Characteristic curve of a thin transparent positive resist

1. Quantities and conventions

A resist film on a flat substrate receives a laterally uniform exposure, is baked, and is developed for a fixed time. The resist is positive: its dissolution rate rises with dose. The characteristic curve is the fraction of the thickness left after development, taken as a function of the logarithm of the dose.

Symbols:

d: film thickness at the start of development.
z: depth below the initial top surface; the substrate lies at z = d.
t: time since the start of development.
t_d: total development time.
s(t): depth of the boundary between developer and resist.
E: dose, the energy per unit area that enters the film.
R: dissolution rate, a length per unit time, counted positive.
f: remaining thickness fraction, f = 1 − s(t_d)/d.
E₀: dose to clear, the smallest dose for which f = 0.

The natural logarithm is written ln and the decimal logarithm log₁₀. In a derivative or a difference, ln E stands for ln(E/E*) with any fixed dose E*. A change of E* adds a constant, which drops out. The same convention holds for logarithms of rates, times and thicknesses.

2. Premises

P1. Geometry. The film is flat, homogeneous and laterally unbounded. The substrate does not dissolve. Undissolved resist neither swells nor shrinks during development.

P2. Transparency. The film does not attenuate the light, and no wave returns from the substrate. Every depth therefore receives the same dose E.

P3. Surface-controlled development. Resist dissolves at its boundary with the developer. The boundary advances along its normal at the rate R of the material it has reached. For a fixed bake and a fixed developer, R is a function of the dose received at that point, with no separate dependence on depth or time.

P4. Power law. For E ≥ 0,

R(E) = R_r (E/E_r)^g,   g > 0.   (1)

Here E_r is a reference dose, R_r > 0 is the rate at that dose, and the exponent g is a constant pure number.

P5. Fixed time. Dissolution starts at t = 0 and stops at t = t_d. The time t_d is the same for every dose.

3. Motion of the boundary

Step 1. By P1 and P2, all points of the film have the same composition and the same dose. By P3 they have the same rate R(E).

Step 2. The boundary starts as the plane z = 0. All its points advance along the normal at the same speed, so it stays a plane parallel to the substrate. Its normal speed is then ds/dt:

ds/dt = R(E),   s(0) = 0,   as long as s < d.   (2)

Step 3. The right side of (2) contains neither s nor t. Integration from 0 to t gives

s(t) = R(E) t.   (3)

Step 4. For E > 0 the boundary reaches the substrate at the clearing time

t_c = d/R(E).   (4)

By P1 it stays there afterwards. For E = 0 the rate (1) vanishes and the boundary does not move.

Step 5. By P5 the depth removed is the smaller of R(E) t_d and d. The definition of f gives

f = 1 − R(E) t_d/d   if R(E) t_d ≤ d,
f = 0   if R(E) t_d ≥ d.   (5)

Equation (5) rests on P1, P2, P3 and P5.

4. Dose to clear and characteristic curve

Step 6. Since g > 0, the rate (1) is continuous and strictly increasing. It starts from zero and grows without bound. It therefore takes the value d/t_d at one dose and at no other. By (5), smaller doses leave f > 0 and larger doses leave f = 0. This dose is the dose to clear:

R(E₀) t_d = d.   (6)

Step 7. Insert (1) in (6):

(E₀/E_r)^g = d/(R_r t_d).

Both sides are positive, so the power 1/g may be taken:

E₀ = E_r [d/(R_r t_d)]^(1/g).   (7)

Step 8. By (6), t_d/d = 1/R(E₀). The first line of (5) becomes

f = 1 − R(E)/R(E₀).   (8)

Step 9. In the ratio of the two rates, R_r and E_r cancel:

R(E)/R(E₀) = (E/E_r)^g / (E₀/E_r)^g = (E/E₀)^g.

Insertion in (8) gives the characteristic curve:

f = 1 − (E/E₀)^g   for 0 ≤ E ≤ E₀,
f = 0   for E ≥ E₀.   (9)

The curve starts at f = 1 for E = 0, falls strictly up to E₀, and is continuous there. The four quantities d, t_d, R_r and E_r enter through the single dose E₀. The two numbers E₀ and g thus fix the whole curve.

5. Slope at the dose to clear

Step 10. Introduce the logarithmic dose

u = ln(E/E₀).

Then du = d(ln E) and (E/E₀)^g = exp(gu). Doses below E₀ correspond to u < 0, where (9) reads

f = 1 − exp(gu).   (10)

Step 11. Differentiate (10), and use (10) again to remove the exponential:

df/d(ln E) = −g exp(gu) = −g (1 − f).   (11)

The slope at any dose below E₀ is −g times the fraction already removed.

Step 12. Let E approach E₀ from below. Then u → 0 and f → 0, so

df/d(ln E) → −g.   (12)

Above E₀ the fraction f is constant and the slope is zero. The curve has a corner at E₀. By convention, the slope at the dose to clear means the limit from below, as in (12).

Step 13. For a decimal axis put v = log₁₀(E/E₀). Then u = v ln 10 and du/dv = ln 10. The chain rule gives, in the same limit,

df/d(log₁₀ E) → −g ln 10 ≈ −2.303 g.   (13)

Step 14. Define the contrast as the magnitude of the slope at the dose to clear. Write γ for the natural axis and γ₁₀ for the decimal axis. Equations (12) and (13) become

γ = g,   γ₁₀ = g ln 10.   (14)

Under P1 to P5 the contrast γ equals the exponent of the rate law. It is independent of the thickness, the development time and the reference rate. A contrast quoted on the decimal axis must be divided by ln 10 to give g.

6. Consequences of the curve

(a) Steepest point. A second derivative of (10) gives

d²f/du² = −g² exp(gu) < 0.

Below E₀ the curve is concave on the logarithmic axis and has no inflection. The magnitude of its slope rises from zero at small dose to g at E₀. The contrast is therefore the steepest slope of the curve.

(b) Tangent construction. The tangent at the dose to clear passes through u = 0, f = 0 with slope −g. Its equation is f = −gu. It reaches full thickness, f = 1, at u = −1/g, that is, at the dose

E_t = E₀ exp(−1/g).   (15)

Solving (15) for g and using (14),

γ = 1/ln(E₀/E_t),   γ₁₀ = 1/log₁₀(E₀/E_t).   (16)

The dose E_t belongs to the tangent. On the curve itself, (10) gives at this dose f = 1 − exp(−1) = 0.632, whatever the value of g.

(c) Width of the transition. Solve (9) for the dose that leaves a fraction f, with 0 < f < 1:

E(f) = E₀ (1 − f)^(1/g).   (17)

The doses that leave one tenth and nine tenths of the film are in the ratio

E(1/10)/E(9/10) = [(9/10)/(1/10)]^(1/g) = 9^(1/g).   (18)

On the natural logarithmic axis the transition has the width (ln 9)/g, inversely proportional to the contrast.

(d) Chord and tangent. Join the point of the curve at fraction f to the clearing point. By (17) the two points are separated by ln[E₀/E(f)] = −(1/g) ln(1 − f). The magnitude of the chord's slope is

γ_ch = g f/[−ln(1 − f)].   (19)

For 0 < f < 1 the series −ln(1 − f) = f + f²/2 + f³/3 + … has positive terms, so its sum exceeds f. Hence γ_ch < g, and γ_ch → g as f → 0. The chord from half thickness has γ_ch = g/(2 ln 2).

(e) Straight-line form. Below E₀, (9) gives 1 − f = (E/E₀)^g. Take logarithms:

ln(1 − f) = g ln(E/E₀).   (20)

The logarithm of the removed fraction is linear in ln E, with slope g. Write (20) for two partly developed films, with doses E₁ ≠ E₂ and fractions f₁ and f₂. Subtraction gives g, and (17) then gives E₀:

g = ln[(1 − f₂)/(1 − f₁)] / ln(E₂/E₁),
E₀ = E₂ (1 − f₂)^(−1/g).   (21)

(f) Time and thickness. The logarithm of (7) is

ln(E₀/E_r) = (1/g) ln[d/(R_r t_d)].

Its partial derivatives are

∂(ln E₀)/∂(ln t_d) = −1/g,   ∂(ln E₀)/∂(ln d) = 1/g.   (22)

Doubling the development time multiplies E₀ by 2^(−1/g). Doubling the thickness multiplies it by 2^(1/g). Since (10) contains the dose through u = ln(E/E₀), either change shifts the curve along the logarithmic axis without altering its shape.

(g) Residue after underexposure. Put E = (1 − ε)E₀ with 0 < ε < 1. By (9) the thickness left is

f d = d [1 − (1 − ε)^g].   (23)

To first order in ε the binomial series gives f d = g ε d. A small relative shortfall of dose leaves a fraction of the film g times as large.

7. The role of the power law

Keep P1, P2, P3 and P5, and replace P4 by a weaker premise.

P4′. For E > 0 the rate R(E) is positive, continuously differentiable and strictly increasing. It takes the value d/t_d at some dose E_c > 0.

Define the local exponent of the rate law:

G(E) = d(ln R)/d(ln E) = (E/R) dR/dE.   (24)

Equation (5) still holds, and E_c is the dose to clear. Step 8 gives f = 1 − R(E)/R(E_c) below E_c. Differentiate, using d/d(ln E) = E d/dE:

df/d(ln E) = −[E/R(E_c)] dR/dE = −G(E) R(E)/R(E_c).

As E approaches E_c from below, the ratio of rates tends to 1. Therefore

γ = G(E_c).   (25)

The contrast is the local exponent at the dose to clear. For the power law G = g at every dose, and (25) returns (14).

The converse follows. Suppose the contrast has the same value g for all development times in some interval. As t_d runs through that interval, the solution E_c of R(E_c) = d/t_d runs through an interval of doses. By (25), d(ln R)/d(ln E) = g throughout it. Integration gives ln R = g ln E + constant. A contrast independent of development time thus implies the power law over the doses concerned.

As a case of P4′, let unexposed resist dissolve at a constant rate R_min:

R(E) = R_min + R_r (E/E_r)^g.

Define the unexposed loss δ = R_min t_d/d, and require δ < 1. Keep E₀ as the dose defined by (7). Equation (5) gives, up to clearing,

f = 1 − δ − (E/E₀)^g.

This vanishes at

E_δ = E₀ (1 − δ)^(1/g).   (26)

Since (E/E₀)^g = (1 − δ)(E/E_δ)^g, the curve can be written

f = (1 − δ) [1 − (E/E_δ)^g].

It is the curve (9), with E_δ in place of E₀, scaled by 1 − δ. Its contrast is

γ_δ = g (1 − δ).   (27)

8. The meaning of thin and transparent

Keep P1, P3, P4 and P5, and replace P2 by the Beer–Lambert law.

P2′. The dose at depth z is E exp(−αz). The absorption coefficient α > 0 is constant and is not changed by the exposure. No wave returns from the substrate.

By (1) the rate at depth z is R(E) exp(−gαz). It is still laterally uniform, so the boundary stays plane, and (2) becomes

ds/dt = R(E) exp(−gαs).

Separate the variables and integrate from s = 0 at t = 0:

[exp(gαs) − 1]/(gα) = R(E) t.   (28)

Introduce two pure numbers, with E₀ still defined by (7):

b = gαd,   y = (E/E₀)^g = R(E) t_d/d.

Write f_α for the remaining fraction of the absorbing film. At t = t_d the depth is s = d(1 − f_α). Multiplication of (28) by gα gives

exp[b(1 − f_α)] = 1 + by.

Hence, up to clearing,

f_α = 1 − (1/b) ln(1 + by).   (29)

The film clears when 1 + by = exp(b), that is, at the dose

E_α = E₀ [(exp(b) − 1)/b]^(1/g).   (30)

Since dy/d(ln E) = gy, the slope of (29) is

df_α/d(ln E) = −gy/(1 + by).

At clearing, y = (exp(b) − 1)/b and the denominator is exp(b). The contrast is therefore

γ_α = g [1 − exp(−b)]/b.   (31)

Bound on the contrast. The factor [1 − exp(−b)]/b is the integral of exp(−bw) over w from 0 to 1. On this interval 1 − bw ≤ exp(−bw) ≤ 1. Integration of the inequalities gives

g (1 − b/2) ≤ γ_α ≤ g.   (32)

Bound on the curve. For E ≤ E₀, that is y ≤ 1, subtract (9) from (29):

f_α − f = y − (1/b) ln(1 + by).

This difference is zero at y = 0. Its derivative with respect to y is by/(1 + by) ≥ 0, so it grows up to y = 1. Beyond E₀, f is zero and f_α falls to zero, so the difference shrinks. Its largest value is reached at E₀:

Δ = 1 − (1/b) ln(1 + b).   (33)

Integrating 1/(1 + w) ≥ 1 − w from 0 to b gives ln(1 + b) ≥ b − b²/2. Thus at every dose

0 ≤ f_α − f ≤ Δ ≤ b/2.   (34)

By (32) and (34), the curve and its contrast tend to (9) and (14) as b → 0. Both the relative loss of contrast and the shift in remaining fraction are at most b/2. The condition for treating a film as thin and transparent is therefore

gαd ≪ 1.   (35)

The optical thickness αd enters multiplied by g, because the rate is the g-th power of the attenuated dose.

9. Numerical illustration

Take a model of a thin positive polyhydroxystyrene resist, exposed at 248 nm, that obeys P1 to P5. The thickness is d = 100 nm and the development time is t_d = 30 s. The rate law has the assumed exponent g = 5 and the assumed rate R_r = 10 nm/s at the assumed reference dose E_r = 20 mJ/cm². All results below belong to this model.

Dose to clear. By (6), clearing requires the rate d/t_d = 3.33 nm/s. Equation (7) gives

E₀ = 16.05 mJ/cm².

Curve. The rate follows from (1), the removed depth from (3), the fraction from (9) and the slope from (11).

E (mJ/cm²) | R (nm/s) | removed depth (nm) | f | df/d(ln E)
6 | 0.0243 | 0.729 | 0.993 | −0.0365
10 | 0.312 | 9.38 | 0.906 | −0.469
12 | 0.778 | 23.3 | 0.767 | −1.17
14 | 1.68 | 50.4 | 0.496 | −2.52
15 | 2.37 | 71.2 | 0.288 | −3.56
16 | 3.28 | 98.3 | 0.017 | −4.92

At the dose 18 mJ/cm², above E₀, equation (4) gives t_c = 16.9 s. This is shorter than t_d, so f = 0.

Slope. By (12) and (13), the slope at the dose to clear is −5 per unit of ln E and −11.5 per unit of log₁₀ E. By (15), the tangent there reaches full thickness at E_t = 13.14 mJ/cm².

The tangent construction of (15) is drawn with the characteristic curve (9) on a logarithmic dose axis, for g = 5, d = 100 nm and t_d = 30 s. The curve steepens steadily up to its corner at E₀, where its slope is −g per unit of ln E. The tangent at that corner lies above the curve and reaches f = 1 at E_t, where the curve itself has f = 0.632.

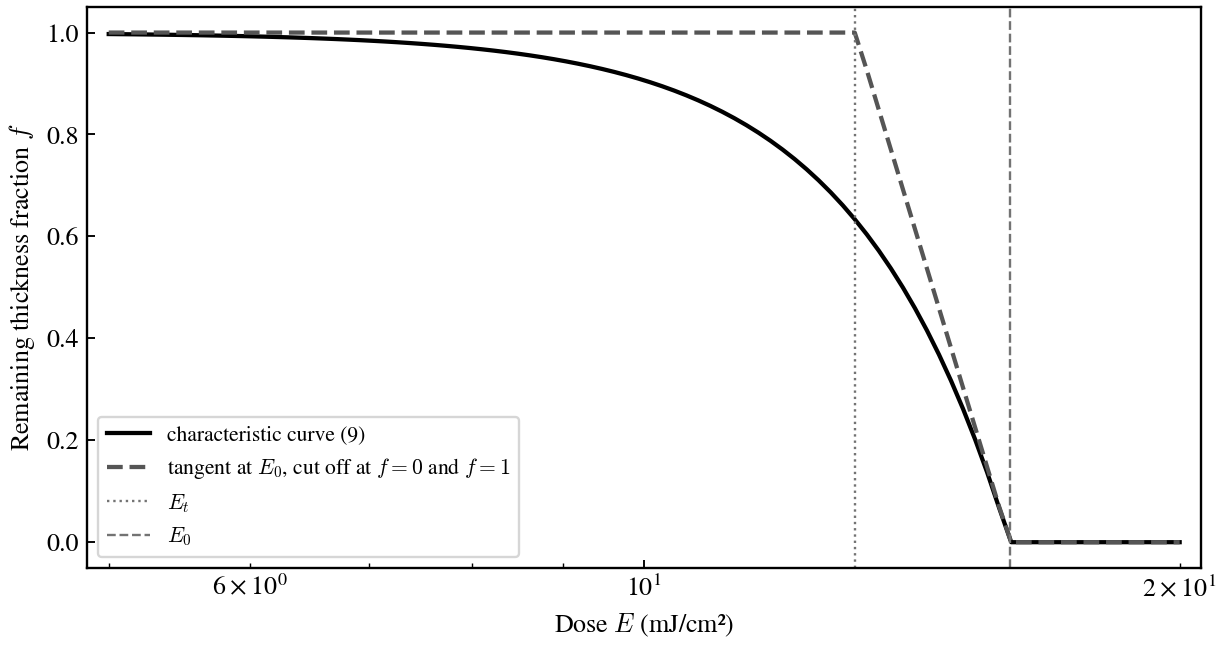

Transition. By (17), nine tenths of the film remain at 10.13 mJ/cm², one half at 13.98 mJ/cm² and one tenth at 15.72 mJ/cm². The ratio (18) is 1.55. The chord from half thickness has γ_ch = 3.61, less than g.

Process changes. Doubling the development time lowers the dose to clear to 13.98 mJ/cm². This equals the half-thickness dose, since a rate that removes half the film in t_d removes all of it in 2t_d. At the original time, a dose 2 % below E₀ leaves 9.61 nm by (23); the first-order form gives 10 nm.

Unexposed loss. Add to the model an assumed rate R_min = 0.1 nm/s. Then δ = 0.030. Equations (26) and (27) give E_δ = 15.96 mJ/cm² and γ_δ = 4.85.

Absorption. Return to R_min = 0 and give the film an assumed absorption coefficient α = 0.2 µm⁻¹. Then αd = 0.020 and b = 0.10. Equation (30) gives E_α = 16.22 mJ/cm², which is 1.0 % above E₀. By (33), the remaining fraction departs from the transparent curve by at most Δ = 0.0469, within the bound b/2 = 0.0500. Equation (31) gives γ_α = 4.76, between the lower bound 4.75 of (32) and the transparent-film contrast g = 5.